\section*{Ripening of monolayer islands with self-consistent screening}

\paragraph{Conventions.} Circular islands, one atomic layer high, lie on a flat terrace. $R$ is an island radius, $N$ the number of islands per area, $\langle\cdot\rangle$ the number average over islands, and $\phi=\pi N\langle R^2\rangle$ the coverage. $\Omega$ is the area per atom in an island, $c$ the number of adatoms per terrace area, $D$ the adatom diffusivity, and $\beta$ the isotropic free energy per length of island edge. $K_0$ and $K_1$ are modified Bessel functions of the second kind.

\paragraph{Premises.} Adatoms are dilute ($\Omega c\ll 1$) and behave ideally. They enter and leave islands from the surrounding terrace, and they are in local equilibrium with the island edge. Diffusion is quasi-steady. There is no deposition or evaporation. Island positions are uncorrelated, and the other islands act on a chosen one through their average effect.

\subsection*{Problem 1: Concentration at a curved edge}
Find the adatom concentration $c_R$ in equilibrium with an island of radius $R$, to first order in the inverse radius.

\textbf{Solution.} The edge free energy is $2\pi R\beta$, and the island holds $\pi R^2/\Omega$ atoms. The curvature therefore raises the chemical potential by
\begin{equation}
\Delta\mu=\frac{d(2\pi R\beta)/dR}{d(\pi R^2/\Omega)/dR}=\frac{\beta\Omega}{R}.
\end{equation}
For an ideal dilute adatom gas $c_R=c_{\rm eq}\exp(\Delta\mu/k_BT)$, where $c_{\rm eq}$ belongs to a straight edge. To first order,
\begin{equation}
c_R=c_{\rm eq}\left(1+\frac{\ell}{R}\right),\qquad \ell=\frac{\beta\Omega}{k_BT}.
\label{eq:gt}
\end{equation}
The smaller island has the higher edge concentration, so adatoms flow from small islands to large ones.

\subsection*{Problem 2: Growth law in a screened field}
Far from a chosen island the mean concentration is $\bar c=c_{\rm eq}(1+\ell/R^*)$, which defines the critical radius $R^*$. Around the island let the averaged field obey
\begin{equation}
\nabla^2(c-\bar c)=\kappa^2(c-\bar c),
\label{eq:screen}
\end{equation}
with a positive constant $\kappa$ that is still to be found. Derive $dR/dt$.

\textbf{Solution.} The radially symmetric solution that decays at large distance $r$ and equals $c_R$ at the edge is
\begin{equation}
c(r)=\bar c+(c_R-\bar c)\,\frac{K_0(\kappa r)}{K_0(\kappa R)}.
\end{equation}
Since $K_0'=-K_1$, the number of atoms entering per time is
\begin{equation}
J=2\pi RD\left.\frac{dc}{dr}\right|_{R}=2\pi D\,h(\kappa R)\,(\bar c-c_R),\qquad h(x)=\frac{xK_1(x)}{K_0(x)}.
\label{eq:flux}
\end{equation}
Each atom adds the area $\Omega$, so $2\pi R\,dR/dt=\Omega J$. Equation \eqref{eq:gt} gives $\bar c-c_R=c_{\rm eq}\ell(1/R^*-1/R)$. Therefore
\begin{equation}
\frac{dR}{dt}=A\kappa\,\frac{K_1(\kappa R)}{K_0(\kappa R)}\left(\frac1{R^*}-\frac1R\right),\qquad A=\Omega Dc_{\rm eq}\ell.
\label{eq:growth}
\end{equation}
$A$ has the dimension of volume per time. Because $K_1/K_0$ is positive, islands with $R>R^*$ grow and islands with $R<R^*$ shrink.

\subsection*{Problem 3: Self-consistent screening}
Determine $\kappa$ and $R^*$ from the island population. Show that the growth law conserves the coverage.

\textbf{Solution.} Let the averaged concentration $c$ vary slowly over the terrace. Every island takes up atoms according to \eqref{eq:flux}, with the local $c$ in place of $\bar c$. The quasi-steady balance is
\begin{equation}
0=D\nabla^2c-2\pi DN\left\langle h(\kappa R)(c-c_R)\right\rangle .
\end{equation}
In the uniform state $c=\bar c$ the gradient term vanishes, which requires
\begin{equation}
\left\langle h(\kappa R)(\bar c-c_R)\right\rangle=0
\quad\Longrightarrow\quad
\frac1{R^*}=\frac{\langle h(\kappa R)/R\rangle}{\langle h(\kappa R)\rangle}.
\label{eq:rstar}
\end{equation}
Subtracting the uniform balance leaves
\begin{equation}
\nabla^2(c-\bar c)=2\pi N\langle h(\kappa R)\rangle\,(c-\bar c).
\end{equation}
This has the form \eqref{eq:screen} if $\kappa^2=2\pi N\langle h(\kappa R)\rangle$. Inserting $h$ and dividing by $\kappa$ gives
\begin{equation}
\kappa=2\pi N\left\langle R\,\frac{K_1(\kappa R)}{K_0(\kappa R)}\right\rangle .
\label{eq:kappa}
\end{equation}
The islands that feed on the field thus set the distance $1/\kappa$ over which they screen it.

The total island area per terrace area changes at the rate
\begin{equation}
\frac{d\phi}{dt}=2\pi N\left\langle R\frac{dR}{dt}\right\rangle
=2\pi AN\left\langle h(\kappa R)\left(\frac1{R^*}-\frac1R\right)\right\rangle=0
\end{equation}
by \eqref{eq:rstar}. An island that vanishes does so with zero area, so its loss leaves the sum unchanged.

\subsection*{Problem 4: Scaling and exponents}
Let $n(R,t)\,dR$ be the number of islands per area with radii between $R$ and $R+dR$. Seek a self-similar state with constant coverage and find the time dependence of $R^*$ and $N$.

\textbf{Solution.} Put $z=R/R^*$ and $n=R^{*-3}g(z)$. Then
\begin{equation}
N=\frac1{R^{*2}}\int g\,dz,\qquad \phi=\pi\int z^2g\,dz,
\end{equation}
so $\phi$ is constant and $N\propto R^{*-2}$. With $\sigma=\kappa R^*$, equation \eqref{eq:kappa} becomes
\begin{equation}
\sigma^2=2\pi NR^{*2}\langle h(\sigma z)\rangle .
\label{eq:sigma}
\end{equation}
It contains no time, and $\sigma$ is constant. Define
\begin{equation}
G(z)=h(\sigma z)\,\frac{z-1}{z^3},\qquad \omega=\frac{R^{*2}}{A}\frac{dR^*}{dt}.
\end{equation}
The growth law \eqref{eq:growth} reads $dR/dt=(A/R^{*2})\,zG(z)$. With $\ln R^*$ as the clock,
\begin{equation}
\frac{dz}{d\ln R^*}=-u(z),\qquad u(z)=z\left[1-\frac{G(z)}{\omega}\right].
\label{eq:u}
\end{equation}
A self-similar state needs a $u$ that does not depend on time, hence a constant $\omega$. Integrating its definition gives
\begin{equation}
R^{*3}(t)=R^{*3}(0)+3\omega At .
\label{eq:cube}
\end{equation}
At late times $R^*\propto t^{1/3}$, and therefore $N\propto t^{-2/3}$.

\subsection*{Problem 5: Rate constant and size distribution}
Find $\omega$, the normalized distribution $p(z)$, and the relation between $\phi$ and $\sigma$. Assume that the population contains some islands above any zero of $u$ at which $u$ turns negative.

\textbf{Solution.} Conservation of island number away from $R=0$ means $\partial n/\partial t+\partial(n\,dR/dt)/\partial R=0$. In scaled form this is
\begin{equation}
\frac{d(ug)}{dz}=-2g .
\label{eq:trans}
\end{equation}
Compare $\omega$ with the maximum of $G$.

\emph{Case $\omega>\max G$.} Here $u>0$ for all $z$, and $g$ extends to infinity. Since $u\to z$ at large $z$, equation \eqref{eq:trans} gives $g\propto z^{-3}$. The integral of $z^2g$ diverges, which contradicts a finite coverage.

\emph{Case $\omega<\max G$.} Here $u$ has a zero $z_1$ above which it turns negative. Islands above $z_1$ cannot cross it, so their number is conserved. Each has an area larger than $\pi z_1^2R^{*2}$, which grows without bound. This contradicts the conserved coverage.

What remains is
\begin{equation}
\omega=\max_z G(z)=G(z_m).
\label{eq:omega}
\end{equation}
At $z_m$ the function $u$ touches zero, and the integral of $1/u$ diverges there. The distribution ends at $z_m$, because a part beyond it would again have the tail $z^{-3}$. Solving \eqref{eq:trans} gives
\begin{equation}
p(z)=\frac{2}{u(z)}\exp\left[-2\int_0^z\frac{dy}{u(y)}\right],\qquad 0<z<z_m .
\label{eq:p}
\end{equation}
This is minus the derivative of the exponential, which falls from 1 to 0, so $p$ is normalized. Finally, $\phi=\pi NR^{*2}\langle z^2\rangle$ and \eqref{eq:sigma} combine to
\begin{equation}
\phi=\frac{\sigma^2\langle z^2\rangle}{2\langle h(\sigma z)\rangle}.
\label{eq:phi}
\end{equation}

\subsection*{Problem 6: The limit of vanishing coverage}
Find the leading behaviour of the growth law as $\phi\to0$. Decide whether a coverage-independent law exists in this limit.

\textbf{Solution.} Vanishing coverage corresponds to $\sigma\to0$. For small $x$,
\begin{equation}
xK_1(x)\to1,\qquad K_0(x)=\ln\frac2x-\gamma_E+o(1),
\end{equation}
where $\gamma_E$ is Euler's constant. With $\Lambda=\ln(1/\sigma)$, at fixed $z$ one has $\Lambda h(\sigma z)\to1$. Hence $\Lambda G(z)\to(z-1)/z^3$. The derivative of this limit function is $(3-2z)/z^4$, so the maximum lies at $z=3/2$, and
\begin{equation}
\Lambda\,\omega\to\frac4{27}.
\label{eq:small}
\end{equation}
The drift function tends to
\begin{equation}
u_0(z)=\frac{z^3-\frac{27}4z+\frac{27}4}{z^2}=\frac{\left(z-\frac32\right)^2(z+3)}{z^2}.
\end{equation}
Partial fractions of $1/u_0$ have the coefficients $4/9$ for $1/(z+3)$, $5/9$ for $1/(z-\frac32)$ and $1/2$ for $1/(z-\frac32)^2$. Equation \eqref{eq:p} becomes
\begin{equation}
p_0(z)=\frac{2z^2}{\left(\frac32-z\right)^2(z+3)}
\left(\frac{3}{z+3}\right)^{8/9}
\left(\frac{3/2}{3/2-z}\right)^{10/9}
\exp\left(\frac23-\frac1{\frac32-z}\right).
\end{equation}
Its second moment $m=\langle z^2\rangle_0$ is 1.18. Equation \eqref{eq:phi} then gives $\phi\simeq m\sigma^2\Lambda/2$, and
\begin{equation}
\ln\phi^{-1/2}\simeq\Lambda-\frac12\ln\frac{m\Lambda}2 .
\end{equation}
The ratio of $\ln\phi^{-1/2}$ to $\Lambda$ tends to 1. At late times, \eqref{eq:cube} and \eqref{eq:small} yield
\begin{equation}
R^{*3}\simeq\frac49\,\frac{At}{\ln\phi^{-1/2}}\qquad(\phi\to0).
\label{eq:law}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1. The coefficient $R^{*3}/(At)$ goes to zero with $\phi$. No nonzero coverage-independent growth law is left in the limit.

The screening strength $\sigma$ is the only parameter of the rate coefficient $3\omega$, which is plotted against it from \eqref{eq:omega} together with the leading form $(4/9)/\Lambda$ from \eqref{eq:small}. Toward small $\sigma$ the two curves draw together and keep falling slowly, without levelling off at a constant rate.

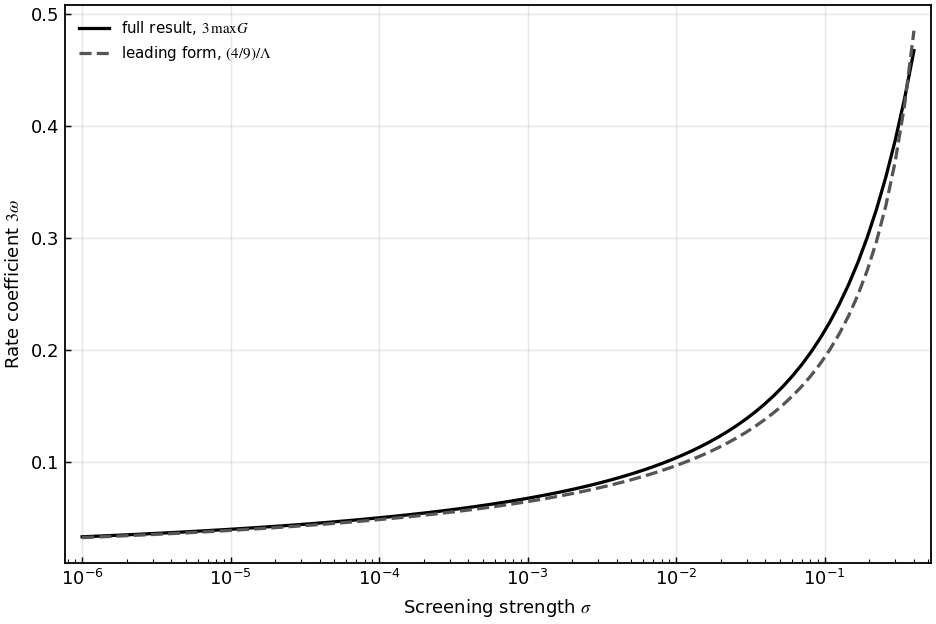

\subsection*{Problem 7: Islands on a silver contact film}
A model (111) surface of a silver contact film at 300 K carries monolayer adatom islands. The following parameters are assumed: area per atom 0.07 nm$^2$, edge free energy 0.2 eV/nm, adatom formation energy $E_a$ of 0.6 eV, migration barrier $E_m$ of 0.1 eV, and diffusion prefactor $D_0$ of 0.001 cm$^2$/s. The straight-edge concentration is $c_{\rm eq}=\Omega^{-1}\exp(-E_a/k_BT)$, and $D=D_0\exp(-E_m/k_BT)$. Two samples have reached the self-similar state with $R^*$ equal to 5 nm. In sample I the screening strength $\sigma=\kappa R^*$ is 0.4, in sample II it is 0.04. Find the coverages, the initial island densities, and the time in which $R^*$ doubles.

\textbf{Solution.} The capillary length from \eqref{eq:gt} is $\ell$ = 0.542 nm. The diffusivity is $D$ = 2.09 × 10⁻⁵ cm$^2$/s, and the straight-edge concentration is $c_{\rm eq}$ = 1.19 × 10⁵ cm$^{-2}$. Equation \eqref{eq:growth} then gives $A$ = 0.0942 nm$^3$/s.

For each $\sigma$, the maximum of $G$ gives $z_m$ and $\omega$. Numerical integration with \eqref{eq:p} from $z=0$ to $z=z_m-\delta$, with $\delta$ = 0.03, gives the averages, and \eqref{eq:phi} gives the coverage. The island density follows from
\begin{equation}
N=\frac{\phi}{\pi R^{*2}\langle z^2\rangle}.
\end{equation}
Doubling multiplies $R^{*3}$ by 8, so \eqref{eq:cube} gives
\begin{equation}
t_2=\frac{7R^{*3}(0)}{3\omega A}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & Sample I & Sample II\\
\hline
$\sigma$ & 0.4 & 0.04\\
Screening length $1/\kappa$ at the start (nm) & 12.5 & 125\\
Largest scaled radius $z_m$ & 1.75 & 1.60\\
Coverage $\phi$ & 0.116 & 0.00311\\
Rate coefficient $3\omega$ & 0.467 & 0.152\\
Leading form $(4/9)/\ln\phi^{-1/2}$ & 0.413 & 0.154\\
Initial density $N$ (cm$^{-2}$) & 1.27 × 10¹¹ & 3.37 × 10⁹\\
Doubling time $t_2$ (s) & 1.99 × 10⁴ & 6.10 × 10⁴\\
\end{tabular}
\end{center}

During the doubling, the island density falls to one quarter in each sample, which is 3.18 × 10¹⁰ cm$^{-2}$ in sample I and 8.42 × 10⁸ cm$^{-2}$ in sample II. Both samples share the same $A$ and the same initial $R^*$. Sample II has the lower coverage and the longer doubling time, by a factor of 3.07. In this model the coverage therefore enters the ripening rate even though the material parameters are the same.